## Appendix: Square-root growth and the dose–flux identity for concentration-dependent diffusion

Boron enters silicon that fills $x\ge 0$. The concentration is $C(x,t)$, the flux $J$ is positive into the silicon, and the dose is $Q(t)=\int_0^\infty C\,dx$ per unit area. These premises hold throughout:

- The temperature is constant and the surface stays at $x=0$.
- The silicon is undoped at the start, $C(x,0)=0$, and the source holds $C(0,t)=C_s$ for $t>0$.
- The diffusivity depends on position and time through the local concentration alone, so that

$$J=-D(C)\,\frac{\partial C}{\partial x},\qquad \frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left[D(C)\,\frac{\partial C}{\partial x}\right].$$

- This problem has one continuous solution, with a finite dose and a flux that vanishes at great depth. Where $D$ falls to zero at a diffusion front, the equation is read as conservation of boron, with continuous $C$ and $J$.

### Problem 1. The square-root law

Show that $C$ depends on $x$ and $t$ through $\eta=x/\sqrt t$ alone, and find how the depth of a fixed concentration grows.

**Solution.** Take a number $\lambda>0$ and define the stretched profile

$$C_\lambda(x,t)=C(\lambda x,\lambda^2 t).$$

Its time derivative carries a factor $\lambda^2$. The two space derivatives on the right of the diffusion equation also carry $\lambda^2$, while $D$ is evaluated at the same concentration on both sides. Hence $C_\lambda$ obeys the same equation. It also has the same surface value $C_s$ and the same initial value zero. Since the solution is unique,

$$C(\lambda x,\lambda^2t)=C(x,t)\quad\text{for every }\lambda>0 .$$

Choose a fixed reference time $t_0$ and set $\lambda=\sqrt{t_0/t}$. Then

$$C(x,t)=C\!\left(x\sqrt{t_0/t},\,t_0\right)=f(\eta),\qquad f(\eta)=C(\eta\sqrt{t_0},t_0).$$

For a concentration $c$ between 0 and $C_s$, let $\eta_c$ be the largest $\eta$ at which $f(\eta)=c$. The deepest point with that concentration lies at

$$x_c(t)=\eta_c\sqrt t .$$

The function $D(C)$ sets the number $\eta_c$, but not the exponent of $t$.

### Problem 2. The dose–flux identity

Find the time dependence of the dose and relate the dose to the flux through the surface.

**Solution.** Substituting $x=\eta\sqrt t$ in the dose integral gives

$$Q(t)=A\sqrt t,\qquad A=\int_0^\infty f(\eta)\,d\eta .$$

Boron enters through the surface and the flux vanishes at great depth, so conservation gives $dQ/dt=J(0,t)$. Therefore

$$J(0,t)=\frac{A}{2\sqrt t}=\frac{Q(t)}{2t},\qquad\text{or}\qquad \boxed{Q(t)=2t\,J(0,t)} .$$

The time-averaged surface flux $Q/t$ is twice the flux at the end of the interval. The factor 2 comes from the exponent $1/2$ and is the same for every $D(C)$ that meets the premises.

### Problem 3. The flux at any concentration

Let $f$ fall strictly with $\eta$ wherever it is positive, and let $\eta f$ vanish at great depth. Find the flux at the depth $x_c$, and recover the identity of Problem 2 from it.

**Solution.** Inserting $C=f(\eta)$ in the diffusion equation and multiplying by $t$ gives

$$\frac{d}{d\eta}\left[D(f)\frac{df}{d\eta}\right]=-\frac{\eta}{2}\frac{df}{d\eta}.$$

Integrate from $\eta_c$ to infinity, where the flux vanishes:

$$-D(c)\left.\frac{df}{d\eta}\right|_{\eta_c}=-\frac12\int_{\eta_c}^{\infty}\eta\,\frac{df}{d\eta}\,d\eta=\frac12\int_0^c\eta_{c'}\,dc' .$$

The last step takes concentration as the integration variable. Division by $\sqrt t$ turns the left side into the flux, and $\eta_{c'}=x_{c'}/\sqrt t$ gives

$$J(x_c,t)=\frac{1}{2t}\int_0^c x_{c'}(t)\,dc' .$$

For $c=C_s$ the integral is the whole area under the profile, counted in layers of concentration instead of layers of depth. That area is $Q$, so $J(0,t)=Q/(2t)$ again.

### Problem 4. Two diffusivities, one identity

(a) Which $D(C)$ produces the straight profile $C=C_s\left[1-x/(2\sqrt{D_st})\right]$, which ends at $x=2\sqrt{D_st}$? Here $D_s$ is the diffusivity at the surface concentration.

(b) Compare its dose and surface flux with those for a constant diffusivity $D_s$.

**Solution.** (a) Write $u=C/C_s$. The depth of the level $u$ is $2\sqrt{D_st}\,(1-u)$, so Problem 3 gives

$$J=\frac{C_s}{2t}\,2\sqrt{D_st}\int_0^u(1-v)\,dv=C_s\sqrt{\frac{D_s}{t}}\left(u-\frac{u^2}{2}\right).$$

The magnitude of the slope is $C_s/(2\sqrt{D_st})$. Dividing the flux by it yields

$$D(C)=D_s\,u\,(2-u).$$

This function rises from zero at $u=0$ to $D_s$ at $u=1$.

(b) For constant $D_s$ the profile is $C=C_s\,\mathrm{erfc}\left[x/(2\sqrt{D_st})\right]$. Integrating each profile, and multiplying each surface slope by $-D_s$, gives:

| Diffusivity | $Q$ | $J(0,t)$ | $Q/[t\,J(0,t)]$ |
|---|---|---|---|
| $D_s$ | $2C_s\sqrt{D_st/\pi}$ | $C_s\sqrt{D_s/(\pi t)}$ | 2 |
| $D_s\,u(2-u)$ | $C_s\sqrt{D_st}$ | $\tfrac12C_s\sqrt{D_s/t}$ | 2 |

The doses differ by the factor $\sqrt\pi/2$, and so do the fluxes. The ratio in the last column is unchanged.

Integrating each profile over depth, the step that gives the doses in the table, measures the area under these curves of $C/C_s$ against $x/(2\sqrt{D_st})$, drawn for the same $C_s$, $D_s$ and $t$. The profile for constant $D_s$ falls more steeply at the surface but has a tail beyond the front where the straight profile ends.

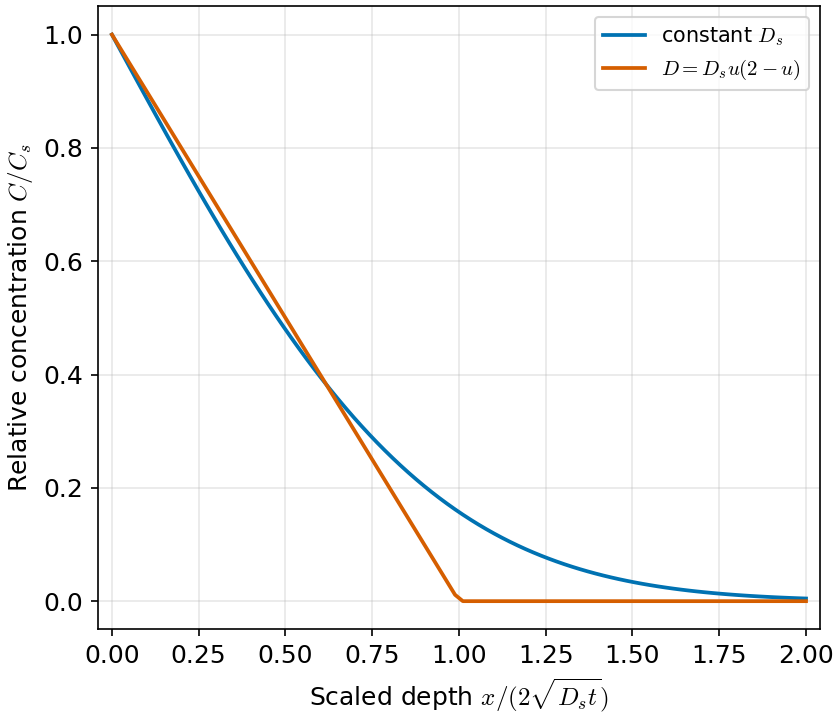

### Problem 5. The diffusivity of boron as a function of $C$

In a model of extrinsic boron diffusion, every boron atom is an ionised acceptor, the silicon is locally neutral, and the carriers are nondegenerate and in equilibrium, with $pn=n_i^2$. Without a field, the boron diffusivity is $D_i\,p/n_i$, where $D_i$ is its intrinsic value. Include the built-in field and show that the flux has the form required in Problem 1.

**Solution.** Neutrality, $p=n+C$, together with $pn=n_i^2$ gives

$$p=\frac{C+S}{2},\qquad S=\sqrt{C^2+4n_i^2}.$$

With electrostatic potential $\phi$ and elementary charge $q$, equilibrium of the holes means

$$\frac1p\frac{\partial p}{\partial x}=-\frac{q}{k_BT}\frac{\partial\phi}{\partial x}.$$

The acceptor ions carry charge $-q$. Their diffusion and drift, linked by the Einstein relation, add up to

$$J=-D_i\frac{p}{n_i}\left[\frac{\partial C}{\partial x}-\frac{qC}{k_BT}\frac{\partial\phi}{\partial x}\right]
=-D_i\frac{p}{n_i}\left[1+\frac Cp\frac{dp}{dC}\right]\frac{\partial C}{\partial x}.$$

Since $dp/dC=p/S$, the effective diffusivity is

$$D(C)=D_i\,\frac{p}{n_i}\left(1+\frac{C}{S}\right).$$

At constant temperature $D_i$ and $n_i$ are constants, and $p$ and $S$ are functions of $C$. The field therefore leaves $D$ a function of $C$ alone, and the results of Problems 1 and 2 apply.

### Problem 6. Boron predeposition from a solubility-limited source

A boron source holds the silicon surface at the solubility limit, for which the model takes an assumed $C_s=$ 10²⁰ $\mathrm{cm^{-3}}$. The assumed intrinsic carrier concentration at the process temperature is $n_i=$ 5 × 10¹⁸ $\mathrm{cm^{-3}}$. A model run of $t_1=$ 1800 s has these readings:

- dose $Q_1=$ 7.7 × 10¹⁴ $\mathrm{cm^{-2}}$
- magnitude of the concentration slope at the surface $g_1=$ 5.4 × 10²⁴ $\mathrm{cm^{-4}}$
- depth of the level $C=$ 10¹⁹ $\mathrm{cm^{-3}}$: $x_1=$ 130 nm

Find (a) the surface flux at $t_1$, (b) the diffusivity at the surface and the intrinsic value $D_i$, and (c) the total time for a dose $Q_2=$ 1.2 × 10¹⁵ $\mathrm{cm^{-2}}$, with the depth of the same level and the surface flux at that time.

**Solution.** (a) The identity needs the dose and the time:

$$J_1=\frac{Q_1}{2t_1}.$$

The result is 2.14 × 10¹¹ $\mathrm{cm^{-2}\,s^{-1}}$.

(b) At the surface $J_1=D(C_s)\,g_1$, so

$$D(C_s)=\frac{Q_1}{2t_1g_1}.$$

This is 3.96 × 10⁻¹⁴ $\mathrm{cm^2\,s^{-1}}$. It follows from the readings without a model for $D(C)$.

The model of Problem 5 then separates the effect of doping. At $C=C_s$ the ratio $p/n_i$ is 20.0 and the field factor $1+C_s/S$ is 2.00. Their product is 40.0. Dividing $D(C_s)$ by this product gives $D_i=$ 9.90 × 10⁻¹⁶ $\mathrm{cm^2\,s^{-1}}$ for the model.

(c) Since $Q\propto\sqrt t$ and $x_c\propto\sqrt t$,

$$t_2=t_1\left(\frac{Q_2}{Q_1}\right)^2,\qquad x_2=x_1\,\frac{Q_2}{Q_1},\qquad J_2=\frac{Q_2}{2t_2}=J_1\,\frac{Q_1}{Q_2}.$$

The total time is 4370 s, which is 2570 s beyond the first reading. The level then lies at 203 nm, and the surface flux has fallen to 1.37 × 10¹¹ $\mathrm{cm^{-2}\,s^{-1}}$.

As a check, integrate the flux $J(0,t)=J_1\sqrt{t_1/t}$ over the added time:

$$\int_{t_1}^{t_2}J_1\sqrt{\frac{t_1}{t}}\,dt=2J_1t_1\left(\sqrt{\frac{t_2}{t_1}}-1\right)=Q_2-Q_1 .$$

The added flux supplies the missing dose. Part (c) uses neither $D_i$ nor $n_i$: one dose and one depth fix their later values as long as the source holds $C_s$ and the other premises are met.